# Equilibrium variances of the damped quantum oscillator

## 1. Model and conventions

A particle of mass $M$, with position $q$ and momentum $p$ obeying $[q,p]=i\hbar$, is bound in a harmonic well of frequency $\omega_0>0$. All frequencies are angular frequencies. Three premises define the contact between the particle and its surroundings, called the bath.

1. The bath consists of $N$ harmonic oscillators with positions $x_j$, momenta $p_j$, masses $m_j$ and frequencies $\omega_j>0$.
2. Each $x_j$ couples linearly to $q$ through a real constant $c_j$. The couplings may have any strength, and at least one is nonzero.
3. Particle and bath together are in thermal equilibrium at temperature $T$. Angle brackets denote averages over the Gibbs state, proportional to $e^{-H/k_BT}$, of the total Hamiltonian $H$.

The Hamiltonian is

$$H=\frac{p^2}{2M}+\frac{M\omega_0^2q^2}{2}+\sum_{j=1}^N\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\left(x_j-\frac{c_jq}{m_j\omega_j^2}\right)^2\right].\tag{1}$$

If $q$ is held fixed and the bath coordinates move to their potential minimum, each squared bracket vanishes. Thus $M\omega_0^2$ is the static stiffness of the well at any coupling strength.

Reversing the signs of all positions and momenta leaves $H$ unchanged, so $\langle q\rangle=\langle p\rangle=0$. The variances to be found are therefore $\langle q^2\rangle$ and $\langle p^2\rangle$.

## 2. From the bath to a friction kernel

Write $y_j=x_j-c_jq/(m_j\omega_j^2)$ for the displacement of a bath oscillator from its instantaneous minimum. The Heisenberg equations of motion that follow from (1) are

$$M\ddot q+M\omega_0^2q=\sum_jc_jy_j,\qquad m_j\ddot x_j+m_j\omega_j^2x_j=c_jq.$$

The second equation describes a driven oscillator, with the solution

$$x_j(t)=x_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt+\frac{c_j}{m_j\omega_j}\int_0^t\sin[\omega_j(t-s)]\,q(s)\,ds.$$

Integrate the last term by parts. Its two boundary terms turn $x_j$ into $y_j$ at the times $t$ and $0$:

$$y_j(t)=y_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt-\frac{c_j}{m_j\omega_j^2}\int_0^t\cos[\omega_j(t-s)]\,\dot q(s)\,ds.$$

Inserting this into the equation for $q$ gives the **generalised Langevin equation**

$$M\ddot q(t)+M\int_0^t\Gamma(t-s)\,\dot q(s)\,ds+M\omega_0^2q(t)=\xi(t),\tag{2}$$

with

$$\Gamma(t)=\frac1M\sum_j\frac{c_j^2}{m_j\omega_j^2}\cos\omega_jt,\qquad \xi(t)=\sum_jc_j\left[y_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt\right].$$

The fluctuating force $\xi$ is set by the initial values. The memory kernel $\Gamma$ states how the velocity at earlier times contributes to the present friction force. Its Laplace transform, for $z>0$, is

$$g(z)=\int_0^\infty e^{-zt}\,\Gamma(t)\,dt=\frac1M\sum_j\frac{c_j^2}{m_j\omega_j^2}\,\frac{z}{z^2+\omega_j^2}.\tag{3}$$

Because $z^2/(z^2+\omega_j^2)$ lies between 0 and 1,

$$0<z\,g(z)<\Gamma(0)\qquad(z>0),\tag{4}$$

and $z\,g(z)$ vanishes at $z=0$.

## 3. Projecting onto the particle coordinate

Introduce the mass-weighted coordinates $X_0=\sqrt M\,q$ and $X_j=\sqrt{m_j}\,x_j$, with conjugate momenta $p/\sqrt M$ and $p_j/\sqrt{m_j}$. Every mass then equals one, and the potential energy is $\tfrac12X^{\mathsf T}KX$. The symmetric matrix $K$ has the elements

$$K_{00}=\omega_0^2+\sum_j\frac{c_j^2}{Mm_j\omega_j^2},\qquad K_{0j}=K_{j0}=-\frac{c_j}{\sqrt{Mm_j}},\qquad K_{jj}=\omega_j^2,$$

and no elements between different bath oscillators. The potential energy in (1) is positive unless all coordinates vanish, so $K$ is positive definite.

Let $e_0$ be the unit vector along $X_0$, and let $\Pi=e_0e_0^{\mathsf T}$ be the projector onto it. Define

$$G(z)=e_0^{\mathsf T}\,(z^2+K)^{-1}e_0.$$

This function can be evaluated in two ways.

**By projection.** Let $v$ solve $(z^2+K)v=e_0$, so that $G=v_0$. Applying the complementary projector $1-\Pi$ to this equation selects the bath rows, which give

$$v_j=-\frac{K_{0j}\,v_0}{z^2+\omega_j^2}.$$

Applying $\Pi$ selects the particle row. With the $v_j$ inserted, it reads

$$\left[z^2+\omega_0^2+\sum_j\frac{c_j^2}{Mm_j}\left(\frac1{\omega_j^2}-\frac1{z^2+\omega_j^2}\right)\right]v_0=1.$$

The round bracket equals $z^2/[\omega_j^2(z^2+\omega_j^2)]$, so by (3) the sum is $z\,g(z)$. Hence

$$G(z)=\frac1{\omega_0^2+z^2+z\,g(z)}.\tag{5}$$

**By normal modes.** The matrix $K$ has $N+1$ orthonormal real eigenvectors with positive eigenvalues $\Omega_k^2$. Let $u_k$ be the component of the $k$-th eigenvector along $e_0$. Expanding $e_0$ in these eigenvectors gives

$$G(z)=\sum_k\frac{u_k^2}{z^2+\Omega_k^2},\qquad\sum_ku_k^2=1.\tag{6}$$

An orthogonal change of coordinates preserves the commutation relations. In the eigenvector basis, $H$ is therefore a sum of independent unit-mass oscillators with coordinates $Q_k$, momenta $P_k$ and frequencies $\Omega_k$. The particle variables are

$$q=\frac1{\sqrt M}\sum_ku_kQ_k,\qquad p=\sqrt M\sum_ku_kP_k.$$

## 4. Thermal averages

The Gibbs state of independent oscillators is a product state. Each mode has zero mean position and momentum, so averages of products of different modes vanish. The mean energy of one mode is given by the Planck formula with its zero-point term,

$$E_k=\frac{\hbar\Omega_k}{2}\coth\frac{\hbar\Omega_k}{2k_BT}.$$

By the virial theorem for a harmonic potential, half of this energy is kinetic and half is potential. Thus $\langle P_k^2\rangle=E_k$ and $\langle Q_k^2\rangle=E_k/\Omega_k^2$, and

$$\langle q^2\rangle=\frac1M\sum_ku_k^2\frac{E_k}{\Omega_k^2},\qquad\langle p^2\rangle=M\sum_ku_k^2E_k.\tag{7}$$

To remove the unknown $u_k$ and $\Omega_k$, use the partial-fraction expansion

$$\coth x=\sum_{n=-\infty}^{\infty}\frac{x}{x^2+\pi^2n^2}$$

with $x=\hbar\Omega_k/2k_BT$. It gives

$$E_k=k_BT\sum_{n=-\infty}^{\infty}\frac{\Omega_k^2}{\Omega_k^2+\nu_n^2},\qquad\nu_n=\frac{2\pi nk_BT}{\hbar}.$$

The $\nu_n$ are called the Matsubara frequencies. Insert this series into (7) and exchange the sums over $k$ and $n$, which is allowed because no term is negative.

For the position, the sum over $k$ is $G(|\nu_n|)$ by (6). The absolute value appears because (6) contains $\nu_n^2$, while the Laplace transform (3) was defined for positive arguments. For the momentum, both parts of (6) give

$$\sum_ku_k^2\frac{\Omega_k^2}{\Omega_k^2+\nu_n^2}=\sum_ku_k^2\left(1-\frac{\nu_n^2}{\Omega_k^2+\nu_n^2}\right)=1-\nu_n^2\,G(|\nu_n|).$$

Replacing $G$ by (5) yields the **equilibrium variances**:

$$\boxed{\langle q^2\rangle=\frac{k_BT}{M}\sum_{n=-\infty}^{\infty}\frac1{\omega_0^2+\nu_n^2+|\nu_n|\,g(|\nu_n|)}}\tag{8}$$

$$\boxed{\langle p^2\rangle=Mk_BT\sum_{n=-\infty}^{\infty}\frac{\omega_0^2+|\nu_n|\,g(|\nu_n|)}{\omega_0^2+\nu_n^2+|\nu_n|\,g(|\nu_n|)}}\tag{9}$$

Under the three premises they hold at any coupling strength and any $T>0$. The bath enters through the same function $g$ that describes the friction in (2).

As $T\to0$, the spacing $\nu_1$ of the Matsubara frequencies shrinks to zero and the sums become integrals, by the rule $k_BT\sum_n\to(\hbar/\pi)\int_0^\infty d\nu$.

## 5. What damping does to the variances

**Position is squeezed and momentum is broadened.** Put $w_n=|\nu_n|\,g(|\nu_n|)$. The terms of (8) and (9) are

$$\frac1{\omega_0^2+\nu_n^2+w_n}\qquad\text{and}\qquad1-\frac{\nu_n^2}{\omega_0^2+\nu_n^2+w_n}.$$

For $n\neq0$, the first falls and the second rises as $w_n$ increases, and $w_n>0$ by (4). Setting all $w_n=0$ gives the uncoupled oscillator, whose sums follow from the coth expansion. Therefore

$$\langle q^2\rangle<\frac{\hbar}{2M\omega_0}\coth\frac{\hbar\omega_0}{2k_BT},\qquad\langle p^2\rangle>\frac{M\hbar\omega_0}{2}\coth\frac{\hbar\omega_0}{2k_BT}.\tag{10}$$

Squeezing here means this reduction of $\langle q^2\rangle$ below its uncoupled value at the same temperature. The same comparison applies to the integrands at $T=0$, where $\langle q^2\rangle$ falls below the zero-point value $\hbar/2M\omega_0$.

**The uncertainty relation is respected.** Apply the Cauchy–Schwarz inequality to (7), and use $E_k\ge\hbar\Omega_k/2$:

$$\langle q^2\rangle\langle p^2\rangle\ge\left(\sum_ku_k^2\frac{E_k}{\Omega_k}\right)^2\ge\frac{\hbar^2}{4}.$$

**The dependence on damping is a quantum effect.** The $n=0$ terms of (8) and (9) are the classical equipartition values $k_BT/M\omega_0^2$ and $Mk_BT$, which do not contain $g$. In each remaining term the denominator exceeds $\nu_n^2$, and by (4) the numerator in (9) is below $\omega_0^2+\Gamma(0)$. With $\sum_{n\ge1}n^{-2}=\pi^2/6$, this gives

$$0<\frac{M\omega_0^2\langle q^2\rangle}{k_BT}-1<\frac{\hbar^2\omega_0^2}{12(k_BT)^2},\qquad0<\frac{\langle p^2\rangle}{Mk_BT}-1<\frac{\hbar^2[\omega_0^2+\Gamma(0)]}{12(k_BT)^2}.\tag{11}$$

Both variances thus approach their classical values at high temperature, provided $\Gamma(0)$ is finite.

## 6. A continuous bath with a Drude cut-off

Define the spectral density of the bath as

$$J(\omega)=\frac\pi2\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j).$$

Equation (3) then takes the form

$$g(z)=\frac{2}{\pi M}\int_0^\infty\frac{J(\omega)}{\omega}\,\frac{z}{z^2+\omega^2}\,d\omega.$$

We treat a continuous bath as a limit of finite baths in which $g(z)$ converges and $\Gamma(0)$ stays bounded. The terms of (8) and (9) are then bounded by a constant times $1/n^2$, so the limit can be taken term by term and both formulas remain valid.

Friction without memory, a force $-M\gamma\dot q$ with a constant rate $\gamma$, corresponds to $g(z)=\gamma$ and violates this boundedness. The sum (8) still converges. The terms of (9), however, fall off as $\gamma/|\nu_n|$, so that sum diverges like the harmonic series.

To obtain a finite momentum variance, adopt as a further premise the Drude spectral density with cut-off frequency $\omega_D$:

$$J(\omega)=M\gamma\omega\,\frac{\omega_D^2}{\omega^2+\omega_D^2}.$$

The integral of $1/[(\omega^2+\omega_D^2)(\omega^2+z^2)]$ over positive $\omega$ is $\pi/[2z\omega_D(z+\omega_D)]$. Hence

$$g(z)=\frac{\gamma\omega_D}{z+\omega_D},\qquad\Gamma(t)=\gamma\omega_D\,e^{-\omega_Dt}\quad(t\ge0).\tag{12}$$

The kernel has the memory time $1/\omega_D$, the time integral $\gamma$ and the initial value $\Gamma(0)=\gamma\omega_D$.

### Summing the series

Insert (12) into (8) and (9), and multiply the numerator and denominator of each term by $\nu+\omega_D$, where $\nu=|\nu_n|$. The common denominator becomes the cubic

$$D(\nu)=\nu^3+\omega_D\nu^2+(\omega_0^2+\gamma\omega_D)\,\nu+\omega_0^2\omega_D=(\nu+\lambda_1)(\nu+\lambda_2)(\nu+\lambda_3).\tag{13}$$

Its coefficients are positive and satisfy $\omega_D(\omega_0^2+\gamma\omega_D)>\omega_0^2\omega_D$. By the Routh–Hurwitz criterion, all three $\lambda_\alpha$ then have positive real parts. We take them to be distinct; coinciding values follow by continuity.

The terms of the two series split into partial fractions:

$$\frac{\nu+\omega_D}{D(\nu)}=\sum_{\alpha=1}^3\frac{a_\alpha}{\nu+\lambda_\alpha},\qquad\frac{\omega_0^2(\nu+\omega_D)+\gamma\omega_D\nu}{D(\nu)}=\sum_{\alpha=1}^3\frac{b_\alpha}{\nu+\lambda_\alpha}.$$

The coefficients are the residues at $\nu=-\lambda_\alpha$:

$$a_\alpha=\frac{\omega_D-\lambda_\alpha}{R_\alpha},\qquad b_\alpha=\omega_0^2a_\alpha-\frac{\gamma\omega_D\lambda_\alpha}{R_\alpha},\qquad R_\alpha=\prod_{\beta\ne\alpha}(\lambda_\beta-\lambda_\alpha).\tag{14}$$

Both fractions decay as $1/\nu^2$, so their $1/\nu$ parts must cancel: $\sum_\alpha a_\alpha=\sum_\alpha b_\alpha=0$.

The digamma function $\psi$ has the series

$$\psi(1+x)=\psi(1)+\sum_{n=1}^\infty\left(\frac1n-\frac1{n+x}\right).$$

Set $x=\lambda_\alpha/\nu_1$, multiply by $a_\alpha$ and sum over $\alpha$. The parts $\psi(1)$ and $1/n$ drop out because the $a_\alpha$ add to zero, leaving

$$\sum_{n=1}^\infty\sum_\alpha\frac{a_\alpha}{\nu_n+\lambda_\alpha}=-\frac1{\nu_1}\sum_\alpha a_\alpha\,\psi\!\left(1+\frac{\lambda_\alpha}{\nu_1}\right).$$

The same holds for the $b_\alpha$. Negative $n$ contribute as much as positive $n$, and $2k_BT/\nu_1=\hbar/\pi$. Adding the $n=0$ terms gives

$$\langle q^2\rangle=\frac{k_BT}{M\omega_0^2}-\frac{\hbar}{\pi M}\sum_\alpha a_\alpha\,\psi\!\left(1+\frac{\lambda_\alpha}{\nu_1}\right),\tag{15}$$

$$\langle p^2\rangle=Mk_BT-\frac{\hbar M}{\pi}\sum_\alpha b_\alpha\,\psi\!\left(1+\frac{\lambda_\alpha}{\nu_1}\right).\tag{16}$$

For large $|x|$ with positive real part, $\psi(1+x)-\ln x\to0$, where the logarithm is the principal branch. As $T\to0$, each digamma function can therefore be replaced by $\ln(\lambda_\alpha/\omega_0)+\ln(\omega_0/\nu_1)$. The second logarithm is the same for all $\alpha$ and cancels, so

$$\langle q^2\rangle_{T=0}=-\frac{\hbar}{\pi M}\sum_\alpha a_\alpha\ln\frac{\lambda_\alpha}{\omega_0},\qquad\langle p^2\rangle_{T=0}=-\frac{\hbar M}{\pi}\sum_\alpha b_\alpha\ln\frac{\lambda_\alpha}{\omega_0}.\tag{17}$$

## 7. Logarithmic growth of the momentum variance

Let $\omega_D\to\infty$ at fixed $\omega_0$, $\gamma$ and $T$, and take the underdamped case $\gamma<2\omega_0$. Dividing $D(-\lambda)=0$ by $\omega_D$ gives

$$\lambda^2-\gamma\lambda+\omega_0^2=\frac{\lambda(\lambda^2+\omega_0^2)}{\omega_D}.$$

Two roots approach those of the quadratic on the left, with corrections of order $1/\omega_D$. The third follows from $\lambda_1+\lambda_2+\lambda_3=\omega_D$, which is read off from (13):

$$\lambda_{1,2}\to\omega_0e^{\pm i\theta},\qquad\cos\theta=\frac{\gamma}{2\omega_0},\qquad\lambda_3=\omega_D-\gamma+O(1/\omega_D),$$

with $0<\theta<\pi/2$. In (14), $R_1/\omega_D\to\lambda_2-\lambda_1$ and $R_3/\omega_D^2\to1$. The limiting roots obey $\omega_0^2-\gamma\lambda_1=-\lambda_1^2$, so

$$a_1\to\frac{i}{2\omega_0\sin\theta},\qquad b_1\to-\frac{i\omega_0e^{2i\theta}}{2\sin\theta},\qquad a_3=O(1/\omega_D^2),\qquad b_3=-\gamma+O(1/\omega_D).$$

The coefficients $a_2$ and $b_2$ are the complex conjugates of $a_1$ and $b_1$.

The digamma function of the third root grows as $\ln(\omega_D/\nu_1)$. In (15) it is multiplied by $a_3$, so its contribution vanishes and $\langle q^2\rangle$ has a finite limit. In (16) it is multiplied by $b_3\to-\gamma$, and therefore

$$\boxed{\langle p^2\rangle=\frac{\hbar M\gamma}{\pi}\ln\frac{\omega_D}{\omega_0}+C(T)+o(1)}\tag{18}$$

Here $o(1)$ stands for terms that vanish as $\omega_D\to\infty$. The quantity $C(T)$ is formed with the limiting $b_1$ and $\lambda_1$ and does not depend on the cut-off:

$$C(T)=Mk_BT+\frac{\hbar M}{\pi}\left\{\gamma\ln\frac{\omega_0}{\nu_1}-2\,\mathrm{Re}\left[b_1\,\psi\!\left(1+\frac{\lambda_1}{\nu_1}\right)\right]\right\}.$$

At $T=0$, use (17) with $\ln(\lambda_{1,2}/\omega_0)\to\pm i\theta$:

$$\langle q^2\rangle_{T=0}\to\frac{\hbar}{\pi M\omega_0}\,\frac{\theta}{\sin\theta},\qquad\langle p^2\rangle_{T=0}=\frac{\hbar M}{\pi}\left[\gamma\ln\frac{\omega_D}{\omega_0}-\omega_0\frac{\theta\cos2\theta}{\sin\theta}\right]+o(1).\tag{19}$$

For $\gamma\to0$, the angle tends to $\pi/2$ and these expressions return the uncoupled values $\hbar/2M\omega_0$ and $M\hbar\omega_0/2$. To first order in $\gamma$, we have $\theta=\pi/2-\gamma/2\omega_0$ and $\sin\theta=1$. Weak damping thus lowers the zero-point position variance by the fraction $\gamma/\pi\omega_0$ in the large cut-off limit.

## 8. Illustration: frustrated translation of CO on Cu(100)

The frustrated translation of an adsorbed molecule is its vibration parallel to the surface about its binding site. We model one Cartesian component of this motion, for CO on a Cu(100) surface, as the coordinate $q$, with the copper as a Drude bath. The inputs are:

- The moving mass is taken to be that of the whole molecule, $M$ = 28 amu.
- The vibrational quantum is an assumed $\hbar\omega_0$ = 4 meV.
- The damping is an assumed $\hbar\gamma$ = 0.4 meV.
- The cut-off is assumed to be $\hbar\omega_D=k_B\Theta_D$, where $\Theta_D$ = 343 K is the Debye temperature of copper (compiled value, listed by Wikipedia).

Because they rest on these assumptions, the results are the model's and not the material's.

The cut-off energy is 29.6 meV, so $\omega_D/\omega_0$ = 7.39, while $\gamma/\omega_0$ = 0.100. Solving the cubic (13) gives $\hbar\lambda_{1,2}$ = (0.199 ± 4.02 i) meV and $\hbar\lambda_3$ = 29.2 meV.

Without damping and at $T=0$, the root-mean-square displacement would be 13.7 pm and the mean kinetic energy 1 meV. The table gives the damped values, from (17) at $T=0$ and from (15) and (16) otherwise. Its last two columns are the relative changes from the uncoupled values in (10) at the same temperature.

| $T$ (K) | $\sqrt{\langle q^2\rangle}$ (pm) | $\langle p^2\rangle/2M$ (meV) | Change in $\langle q^2\rangle$ (%) | Change in $\langle p^2\rangle$ (%) |
|---|---|---|---|---|
| 0 | 13.5 | 1.11 | −2.62 | 11.0 |
| 10 | 13.7 | 1.13 | −1.53 | 10.7 |
| 77 | 25.3 | 3.47 | −0.00771 | 1.46 |
| 300 | 49.2 | 13.0 | −4.99 × 10⁻⁵ | 0.130 |

In every row the position variance is lowered and the momentum variance is raised, as (10) requires, and the change in momentum variance is the larger in magnitude. At $T=0$ the uncertainty product $\sqrt{\langle q^2\rangle\langle p^2\rangle}$ is 1.039 times $\hbar/2$.

The large cut-off forms (19) give changes of −3.06 % and 9.18 % at $T=0$. They differ from the first row by the terms that vanish as $\omega_D\to\infty$. In that limit, by (18), each tenfold increase of the cut-off adds $(\hbar\gamma/2\pi)\ln10$ = 0.147 meV to the mean kinetic energy.

How far do the zero-point variances move at stronger damping, and how well do the large cut-off forms follow them? The plot shows both variances at $T=0$, divided by their uncoupled values, from the full result (17) and from (19), for damping up to $\gamma=\omega_0$ at fixed $\hbar\omega_0$ = 4 meV and $\omega_D/\omega_0$ = 7.39. The momentum variance rises much more than the position variance falls, and at this cut-off (19) lies below (17) for both, with the larger gap for the momentum.

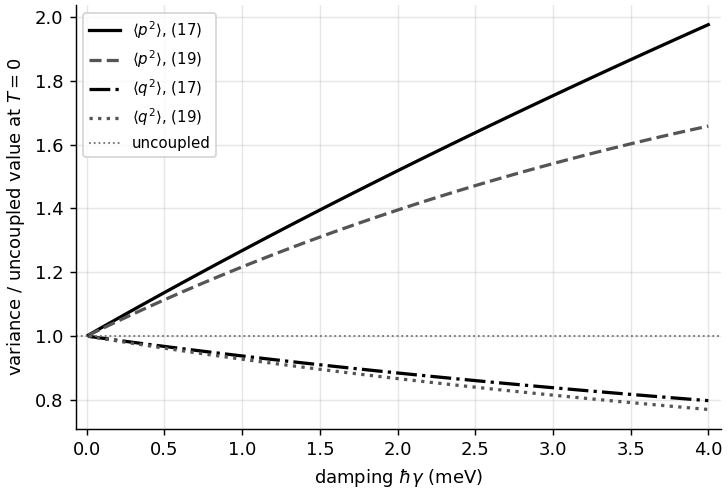

At 300 K, the bounds (11) with $\Gamma(0)=\gamma\omega_D$ limit the excess over the classical equipartition values to 0.200 % for $\langle q^2\rangle$ and 0.347 % for $\langle p^2\rangle$. The excesses computed from (15) and (16) are 0.199 % and 0.330 %.